\section*{Cancelling the standing wave with a Gaussian electrode}

A capacitive reactor for plasma-enhanced CVD has a disc electrode of diameter $2R={}$1~m, driven at $f={}$40.68~MHz. The radio-frequency voltage forms a radial standing wave. The problem is to shape one electrode so that the voltage across the plasma is the same at every radius. The first attempt below is wrong, and the derivation after it mends the fault. At each \textbf{Predict}, write down your answer before reading on.

\subsection*{The model}

Use cylindrical coordinates $(r,\varphi,z)$ and complex amplitudes with the time factor $e^{i\omega t}$, where $\omega=2\pi f$. Put $k_0=\omega/c$, and let a prime denote $d/dr$. A flat electrode lies at $z=0$. The plasma gap, sheaths included, fills $0<z<d$. A thin dielectric plate at $z=d$ separates it from a vacuum-filled recess of depth $h(r)\ge 0$, which the shaped electrode closes at $z=d+h(r)$. The depth on the axis is $h_0$. The results hold under four premises.

\begin{enumerate}
\item Both electrodes are perfect conductors. The feed at the rim is axisymmetric, the fields $E_r$, $E_z$ and $H_\varphi$ are regular on the axis, and fringing at the rim is left out.
\item The thickness of the plate is taken as zero, and the plate carries no radial current.
\item The depth is a smooth function of $r^2$ with $|h'|\ll 1$ and $k_0(h+d)\ll 1$, and the magnetic field penetrates the plasma fully. Accordingly $H_\varphi=H(r)$ is taken to be independent of $z$ from one electrode to the other.
\item The plasma gap responds locally and linearly, as a capacitance $\varepsilon_0/\delta$ per unit area. The length $\delta$ is the same at every radius, and $0<\delta<d$.
\end{enumerate}

By the Amp\`ere--Maxwell law, the axial current density $j$, conduction and displacement together, is fixed by $H$ and is therefore independent of $z$. In the recess it is the displacement current of the axial field $E(r)$:
\begin{equation}
\frac{1}{r}\,(rH)'=j=i\omega\varepsilon_0E,
\qquad
H=\frac{i\omega\varepsilon_0}{r}\int_0^r E(s)\,s\,ds .
\label{eq:ampere}
\end{equation}
Define each voltage as the integral of $E_z$ along $z$ at fixed $r$. The same $j$ crosses the recess and the plasma gap, so the two act as capacitors in series. The plasma voltage $V_p$ and the total electrode voltage $V$ are
\begin{equation}
V_p=\frac{j\,\delta}{i\omega\varepsilon_0}=\delta E,
\qquad
V=\int_0^{d+h}E_z\,dz=(h+\delta)E .
\label{eq:volt}
\end{equation}

\begin{quote}
\textbf{Predict.} Faraday's law makes $V'$ proportional to $H$ times a length. Is that length $h+\delta$ or $h+d$?
\end{quote}

It is $h+d$, because magnetic flux fills the whole space between the electrodes. The azimuthal component of Faraday's law reads
\begin{equation}
\frac{\partial E_r}{\partial z}-\frac{\partial E_z}{\partial r}=-i\omega\mu_0H .
\label{eq:faraday}
\end{equation}
Differentiate the integral for $V$, including its upper limit, and insert \eqref{eq:faraday}:
\begin{equation}
V'=i\omega\mu_0(h+d)H+\bigl[E_r+h'E_z\bigr]_{z=d+h}-\bigl[E_r\bigr]_{z=0}.
\label{eq:leibniz}
\end{equation}
Each bracket is proportional to the tangential electric field on a perfect conductor and vanishes. With \eqref{eq:ampere}, \eqref{eq:volt} and $\omega^2\mu_0\varepsilon_0=k_0^2$, this leaves
\begin{equation}
V'=\bigl[(h+\delta)E\bigr]'=-k_0^2\,\frac{h+d}{r}\int_0^r E(s)\,s\,ds .
\label{eq:master}
\end{equation}

For a flat recess, $h=h_0$, multiply \eqref{eq:master} by $r$ and differentiate. The result is Bessel's equation $E''+E'/r+k^2E=0$, whose regular solution gives
\begin{equation}
\frac{V(r)}{V(0)}=\frac{V_p(r)}{V_p(0)}=J_0(kr),
\qquad
k^2=k_0^2\,\frac{h_0+d}{h_0+\delta}.
\label{eq:flat}
\end{equation}

Measure nonuniformity by the drops from centre to rim,
\begin{equation}
\Delta=1-\frac{V(R)}{V(0)},
\qquad
\Delta_p=1-\frac{V_p(R)}{V_p(0)} .
\label{eq:drops}
\end{equation}
In the setting, $k_0={}$0.853~m$^{-1}$ and $k_0R={}$0.426. Take the assumed model parameters $d={}$20~mm and $\delta={}$4~mm; the numbers that depend on them belong to this model. With no recess, $kR={}$0.953 and $\Delta_p={}$21.5\,\%. This is the drop to be removed.

\subsection*{A wrong attempt}

\textbf{This attempt and its conclusion are wrong.} One of the four lines (W1) to (W4) is at fault. Look for it as you read.

The standing wave is a radial variation of the voltage between the electrodes. To make the plasma uniform, we therefore require
\begin{equation}
V(r)=V(0)\qquad\text{for } 0\le r\le R .
\tag{W1}
\end{equation}

\begin{quote}
\textbf{Predict.} Put $V'=0$ into \eqref{eq:master}. Which profiles $h(r)$ satisfy the equation?
\end{quote}

Since $h+d>0$, the integral has to vanish at every radius, and differentiating it gives
\begin{equation}
\int_0^rE(s)\,s\,ds=0
\quad\Longrightarrow\quad
E(r)=0 .
\tag{W2}
\end{equation}
No profile meets (W1) in a driven reactor. We then try to come as close to it as we can near the axis. Write $h=h_0+h_2r^2+\dots$ and $V=V(0)(1+v_2r^2+\dots)$. To first order in $r$, the left side of \eqref{eq:master} is $2v_2V(0)\,r$. The right side is $-k_0^2(h_0+d)E(0)\,r/2$, with $E(0)=V(0)/(h_0+\delta)$. Equating them gives
\begin{equation}
\frac{V(r)}{V(0)}=1-\frac{k^2r^2}{4}+O(r^4),
\tag{W3}
\end{equation}
with the same $k$ as in \eqref{eq:flat}. The curvature coefficient $h_2$ does not appear.

\begin{quote}
\textbf{Predict.} The depth $h_0$ is still free. How small can it make $k$?
\end{quote}

Rearranging the expression for $k^2$ gives
\begin{equation}
k^2=k_0^2\left(1+\frac{d-\delta}{h_0+\delta}\right)>k_0^2 .
\tag{W4}
\end{equation}
A deeper recess lowers $k$ towards $k_0$ without reaching it.

\textbf{Wrong answer.} No electrode profile makes the plasma voltage uniform. Curving the electrode has no effect at order $r^2$, and a standing wave at least as strong as the vacuum wave remains near the axis. The remedy is depth, so we build a deep flat recess.

With an assumed depth of 40~mm, this design has $kR={}$0.498 and a drop of 6.10\,\%. Even an indefinitely deep flat recess would, by \eqref{eq:flat}, leave $1-J_0(k_0R)={}$4.49\,\%.

\subsection*{The symptom}

Test the criterion in a limit where the answer follows from the series capacitors alone. Let $k_0\to0$ at fixed $\delta$, so that there is no standing wave.

\begin{quote}
\textbf{Predict.} In this limit, which profiles pass the test (W1)? Which profiles give a uniform plasma voltage?
\end{quote}

Equation \eqref{eq:master} becomes $V'=0$ whatever $h(r)$ is, so every profile passes. Yet \eqref{eq:volt} gives the divider relation
\begin{equation}
V_p(r)=\frac{\delta}{h(r)+\delta}\,V(r),
\label{eq:divider}
\end{equation}
and at uniform $V$ the plasma voltage is uniform if and only if the recess is flat. Take $h=\delta\,(1-r^2/R^2)$. The plasma then receives $V/2$ on the axis and the whole of $V$ at the rim. The criterion accepts a reactor whose plasma voltage doubles from centre to edge.

This is the symptom. The test (W1) accepts every profile in the static limit and, by (W2), rejects every profile at nonzero frequency. It cannot tell one shape from another, although \eqref{eq:divider} shows that the shape sets the share of the voltage that reaches the plasma. The absence of $h_2$ from (W3) is the same symptom at order $r^2$.

\subsection*{The faulty line}

\begin{quote}
\textbf{Predict.} Which line is at fault, and what should stand in its place?
\end{quote}

The faulty line is (W1). It requires a uniform total electrode voltage, whereas the problem asks for a uniform voltage across the plasma. Line (W2) follows correctly from it, and (W3) and (W4) are true statements about $V$. The wrong answer arises when they are read as statements about $V_p$.

The two voltages are proportional for a flat recess, as \eqref{eq:flat} shows, but their ratio depends on $r$ as soon as the electrode is curved. Faraday's law forces $V$ to vary wherever there is magnetic flux between the electrodes. In the sum $V=V_p+hE$, however, the recess voltage $hE$ is free to carry that variation. The correct requirement is
\begin{equation}
V_p(r)=V_p(0)\qquad\text{for } 0\le r\le R .
\label{eq:right}
\end{equation}

\subsection*{The mended derivation}

\begin{quote}
\textbf{Predict.} The total voltage falls away from the axis. Should the recess become deeper or shallower towards the rim?
\end{quote}

It should become shallower, so that the plasma receives a growing share of a falling voltage. Inserting (W3) into \eqref{eq:divider} restores the missing coefficient:
\begin{equation}
\frac{V_p(r)}{V_p(0)}=1-\left(\frac{k^2}{4}+\frac{h_2}{h_0+\delta}\right)r^2+O(r^4).
\label{eq:local}
\end{equation}
The $r^2$ term vanishes for $h_2=-k_0^2(h_0+d)/4$, which is negative.

To find the whole profile, apply \eqref{eq:right} at every radius. By \eqref{eq:volt}, a uniform $V_p$ means a uniform $E$, and hence a uniform current density. Equation \eqref{eq:ampere} then gives
\begin{equation}
H=\frac{i\omega\varepsilon_0E\,r}{2}.
\label{eq:H}
\end{equation}

\begin{quote}
\textbf{Predict.} Put a constant $E$ into \eqref{eq:master}. Does $\delta$ survive?
\end{quote}

It does not. The left side becomes $Eh'$, because $\delta$ is constant, and the integral on the right equals $Er^2/2$. Dividing by $E$ leaves
\begin{equation}
h'=-\frac{k_0^2\,r}{2}\,(h+d).
\label{eq:ode}
\end{equation}
Separate the variables and integrate from the axis, to obtain $\ln[(h+d)/(h_0+d)]=-k_0^2r^2/4$. The profile is therefore
\begin{equation}
\boxed{\,h(r)+d=(h_0+d)\exp\!\left(-\frac{k_0^2r^2}{4}\right)}
\label{eq:gauss}
\end{equation}
Its expansion about the axis reproduces the $h_2$ found from \eqref{eq:local}.

The profile is sufficient as well as necessary. Integrated once, \eqref{eq:master} is a linear Volterra equation of the second kind for $E$ with a continuous kernel, so $E(0)$ fixes its solution uniquely. For the profile \eqref{eq:gauss} a constant solves it, and the field is therefore that constant.

The width of the Gaussian is set by the vacuum wavenumber $k_0$. Since $\delta$ has dropped out, one electrode serves every plasma that satisfies the premises, at the given frequency and gap.

\begin{quote}
\textbf{Predict.} The voltage $V$ now varies along a perfect conductor. Is the tangential electric field on that conductor still zero?
\end{quote}

It is. Integrate \eqref{eq:faraday} from the flat electrode to a height $z$ in the recess. The term in $\partial E_z/\partial r$ contributes nothing, because $V_p$ and $E$ are uniform, and \eqref{eq:H} gives $E_r=k_0^2Erz/2$. On the shaped electrode,
\begin{equation}
E_r+h'E_z=E\left[\frac{k_0^2\,r}{2}(h+d)+h'\right]=0
\label{eq:tangent}
\end{equation}
by \eqref{eq:ode}. The Gaussian surface meets the electric field lines at right angles.

The depth must also stay non-negative out to the rim. With $\kappa=k_0^2R^2/4$, the condition $h(R)\ge0$ becomes
\begin{equation}
h_0\ge h_{\min}=d\,(e^{\kappa}-1).
\label{eq:hmin}
\end{equation}
Because $V=(h+\delta)E$ with constant $E$, the two drops for the Gaussian electrode are
\begin{equation}
\Delta_p=0,
\qquad
\Delta=\frac{(h_0+d)(1-e^{-\kappa})}{h_0+\delta}.
\label{eq:gaussdrop}
\end{equation}

\subsection*{The size of the error}

For the disc of diameter 1~m at 40.68~MHz, $\kappa={}$0.0454, so the electrode spacing $h+d$ must shrink by 4.44\,\% from centre to rim. The shallowest Gaussian recess has $h_{\min}={}$0.930~mm. A Gaussian recess with the central depth of the wrong design, 40~mm, is shallower at the rim by 2.66~mm. Its slope there is $|h'|={}$0.0104, and $k_0(h_0+d)={}$0.0512. Both are small compared with one, as the third premise requires.

\begin{quote}
\textbf{Predict.} Compare the deep flat recess with the shallowest Gaussian. Which has the more uniform total voltage, and which the more uniform plasma voltage?
\end{quote}

Equations \eqref{eq:flat} and \eqref{eq:gaussdrop} give the following drops.

\begin{center}
\begin{tabular}{lccc}
\hline
Electrode & $h_0$ (mm) & $\Delta$ (\%) & $\Delta_p$ (\%) \\
\hline
No recess & 0 & 21.46 & 21.46 \\
Deep flat recess (wrong design) & 40 & 6.10 & 6.10 \\
Deep Gaussian recess & 40 & 6.06 & 0 \\
Shallowest Gaussian recess & 0.930 & 18.86 & 0 \\
\hline
\end{tabular}
\end{center}

The wrong design leaves the plasma voltage at the rim 6.10\,\% below its central value, where the Gaussian leaves no drop. The supposed floor of 4.49\,\% is a limit for flat recesses, and shaping removes it.

The column for $\Delta$ shows how the faulty criterion misleads. Curving the deep recess changes $\Delta$ by 0.043 percentage points, less than a tenth of a point, while it removes the whole of $\Delta_p$. The shallowest Gaussian has a $\Delta$ that is 3.09 times that of the deep flat recess, so (W1) ranks the two designs in the wrong order. In the Gaussian reactor the entire drop in total voltage occurs across the vacuum recess, and the plasma voltage is uniform.

Replacing (W1) by \eqref{eq:right} separates $V_p$ from $V$, as the figure shows by plotting the voltages against radius, each relative to its value on the axis, for $f={}$40.68~MHz, $d={}$20~mm and $\delta={}$4~mm. For a flat recess both follow $J_0(kr)$: a depth of 40~mm removes much of the drop, but no depth lifts the curve above $J_0(k_0r)$. With the shallowest Gaussian, $V$ falls by 18.9\,\% at the rim, almost as much as with no recess, while $V_p$ is the same at every radius.

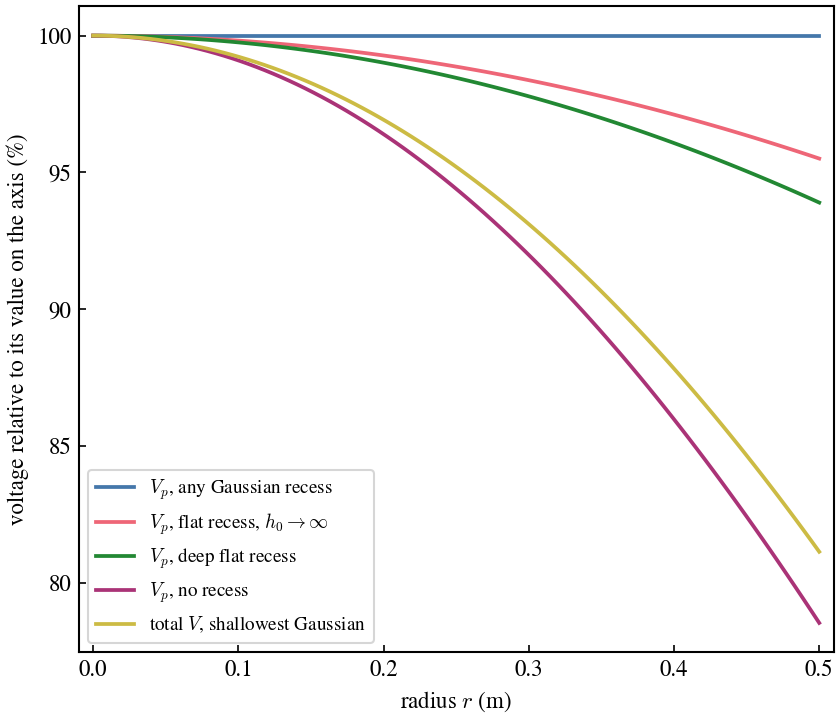

